# Minimum impact angle caused by image attraction

An ion that travels parallel to an etched sidewall polarises the wall and is pulled towards it. If the ion comes from far away, this attraction sets a lower bound on its impact angle. The bound follows from the image force, the work done by that force, and the conservation of the velocity component along the wall.

## Premises and conventions

1. The wall is a flat half-space $z<0$, and the ion moves in the vacuum $z>0$. The wall is either a metal held at zero potential or a dielectric with a real, constant relative permittivity $k>1$.
2. The wall responds instantaneously and without loss, so electrostatics applies at each position of the ion. No other field acts: the wall carries no stored charge, and the opposite wall and the sheath field are left out.
3. The ion is a classical point charge $+e$ of mass $m$. At distance $z_0$ it has kinetic energy $E$ and moves parallel to the wall or towards it.
4. At distance $z_n<z_0$ the ion captures an electron. The capture leaves its velocity unchanged, and the neutral atom then flies in a straight line to the plane $z=0$.

Impact angles $a$ are measured from the wall plane, so $a=0$ is parallel to the wall. The angle from the surface normal is $90^\circ-a$.

## Step 1: the image charge

Place the ion at height $d$ above the wall. Let $r$ be the distance along the wall from the foot of the perpendicular through the ion, and define

$$R_1=\sqrt{r^2+(z-d)^2},\qquad R_2=\sqrt{r^2+(z+d)^2}.$$

For a dielectric wall, try the potentials

$$\phi_{\rm vac}=\frac{e}{4\pi\varepsilon_0}\left(\frac{1}{R_1}+\frac{\beta}{R_2}\right),\qquad
\phi_{\rm wall}=\frac{e}{4\pi\varepsilon_0}\,\frac{\gamma}{R_1}.$$

The first has the ion as its sole source in the vacuum. The second has no source inside the wall. Two conditions at $z=0$ fix the constants $\beta$ and $\gamma$.

- The potential is continuous. Since $R_1=R_2$ at $z=0$, this gives $1+\beta=\gamma$.
- The normal component of the electric displacement is continuous, because the wall carries no free charge. At $z=0$ the derivatives of $1/R_1$ and $1/R_2$ with respect to $z$ are $+d/R_1^3$ and $-d/R_1^3$. Hence $1-\beta=k\gamma$.

Eliminating $\gamma$ gives $1-\beta=k(1+\beta)$, and therefore

$$\beta=-S,\qquad S=\frac{k-1}{k+1},\qquad \gamma=\frac{2}{k+1}.$$

These potentials also vanish at infinity, so by the uniqueness theorem of electrostatics they are the solution. In the vacuum, the polarised wall acts like a charge $-Se$ at depth $d$.

For a metal, the condition is $\phi_{\rm vac}=0$ at $z=0$. It gives $\beta=-1$, so the same vacuum formula holds with $S=1$. This is also the limit of $S$ as $k\to\infty$.

## Step 2: the force and its work

When the ion is at height $z$, its image lies a distance $2z$ away. Coulomb's law gives the normal force

$$F_z=-\frac{S e^2}{4\pi\varepsilon_0(2z)^2}=-\frac{C}{z^2},\qquad
C=\frac{S e^2}{16\pi\varepsilon_0}.$$

The minus sign means attraction. The image lies directly below the ion, so the force has no component along the wall.

Between $z_0$ and $z_n$ the force does the work

$$G=\int_{z_n}^{z_0}\frac{C}{z^2}\,dz
=C\left(\frac{1}{z_n}-\frac{1}{z_0}\right).$$

For an ion that comes from far away, $z_0\to\infty$ and the gain becomes

$$E_i=\frac{C}{z_n}=\frac{k-1}{k+1}\,\frac{e^2}{16\pi\varepsilon_0 z_n}.$$

For a metal the first factor is 1. The gain at finite starting distance is then $G=E_i(1-z_n/z_0)$.

The product of the ion's charge and the image potential at the ion has magnitude $Se^2/(8\pi\varepsilon_0 z_n)$, which is twice $E_i$. That product would be the work for an image fixed in place. Here the image moves with the ion, and the integral of the actual force gives half as much.

## Step 3: from energy gain to impact angle

Let the ion start at angle $a_0$ to the wall. Its kinetic energy splits into a normal part $E\sin^2a_0$ and a parallel part $E\cos^2a_0$. The force is normal to the wall, so the parallel part is conserved and the normal part grows by $G$.

At neutralisation the normal part is $E\sin^2a_0+G$ and the total is $E+G$. By premise 4, both values persist until impact. The squared sine of the impact angle is the normal part divided by the total:

$$\sin^2a=\frac{E\sin^2a_0+G}{E+G}.$$

At fixed $E$ and $G$, the right-hand side increases with $\sin^2a_0$. Its smallest value therefore belongs to the parallel start, $a_0=0$:

$$\sin^2a_{\min}(z_0)=\frac{G}{E+G},\qquad
\tan a_{\min}(z_0)=\sqrt{\frac{G}{E}}.$$

The second form is the ratio of normal to parallel velocity, in which the mass cancels.

For ions from far away, $G\to E_i$ and the bound is

$$\boxed{\;\sin^2a_{\min}=\frac{E_i}{E+E_i},\qquad
E_i=\frac{k-1}{k+1}\,\frac{e^2}{16\pi\varepsilon_0 z_n}\;}$$

Since $\tan a_{\min}=\sqrt{E_i/E}$, a fourfold ion energy halves the tangent of the minimum angle at fixed $z_n$ and $k$.

## Step 4: the length of wall needed

A parallel ion strikes the wall if the feature is long enough for it to be drawn in. For $a_0=0$, energy conservation gives the normal speed at height $z$:

$$v_n(z)=\sqrt{\frac{2C}{m}\left(\frac1z-\frac1{z_0}\right)}.$$

Substitute $z=z_0\cos^2\theta$. Then $1/z-1/z_0=\tan^2\theta/z_0$ and $|dz|=2z_0\sin\theta\cos\theta\,d\theta$. The time to reach $z_n$ is

$$t=\int_{z_n}^{z_0}\frac{dz}{v_n}
=2z_0\sqrt{\frac{m z_0}{2C}}\int_0^{\theta_n}\cos^2\theta\,d\theta
=z_0\sqrt{\frac{m z_0}{2C}}\,(\theta_n+\sin\theta_n\cos\theta_n),$$

with $\cos\theta_n=\sqrt{z_n/z_0}$. Multiplying by the constant parallel speed $\sqrt{2E/m}$ gives the distance travelled along the wall before neutralisation:

$$L=z_0\sqrt{\frac{E z_0}{C}}\,(\theta_n+\sin\theta_n\cos\theta_n).$$

As $z_0\to\infty$, the bracket tends to $\pi/2$ and $L$ grows without limit. The boxed angle is thus a greatest lower bound for ions from far away: they approach it as $a_0\to0$. An ion that starts parallel at finite $z_0$ has $G<E_i$ and strikes at the angle $a_{\min}(z_0)$, which lies below the boxed value.

## Numerical illustration: He⁺ along an oxide sidewall

Take a He⁺ ion with $E=$ 30 eV moving along a model sidewall that stands for HfO₂. The neutralisation distance is assumed to be $z_n=$ 0.3 nm. For the permittivity, two assumed constants are used, $k=$ 4 and $k=$ 20. The metal limit is added for comparison. For the finite start, the ion is assumed to begin parallel to the wall at $z_0=$ 10 nm.

For $k=$ 4, the image factor is $S=$ 0.600, and the gain from far away is $E_i=$ 0.720 eV. The boxed formula then gives

$$\sin^2a_{\min}=\frac{E_i}{E+E_i}=0.0234,$$

which corresponds to $a_{\min}=$ 8.81°. The same formulas give the other entries:

| Wall | $S$ | $E_i$ (eV) | $a_{\min}$, from far away | $a_{\min}(z_0)$ | $L$ (nm) |
|---|---|---|---|---|---|
| $k=$ 4 | 0.600 | 0.720 | 8.81° | 8.68° | 584 |
| $k=$ 20 | 0.905 | 1.09 | 10.8° | 10.6° | 476 |
| metal limit | 1 | 1.20 | 11.3° | 11.1° | 452 |

Because $dS/dk=2/(k+1)^2$ is positive, the angle rises with $k$. At the assumed $z_n$, any constant $k$ between the two chosen values gives a minimum angle for ions from far away between 8.81° and 10.8°. These angles belong to the model sidewall with its assumed parameters.

The ion energy $E$ is varied in the plot of $a_{\min}$ for ions from far away, with $z_n=$ 0.3 nm held fixed, for $k=$ 4, $k=$ 20 and the metal limit. The minimum angle falls as the energy rises, steeply at first and then more slowly. The curve for $k=$ 20 lies close below the metal limit, while the one for $k=$ 4 is clearly lower.

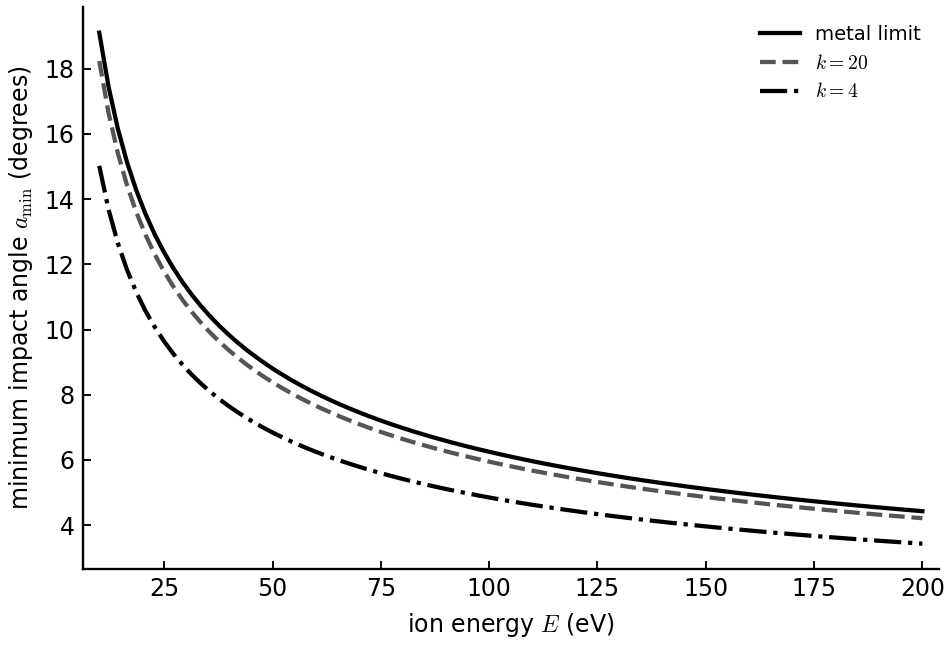

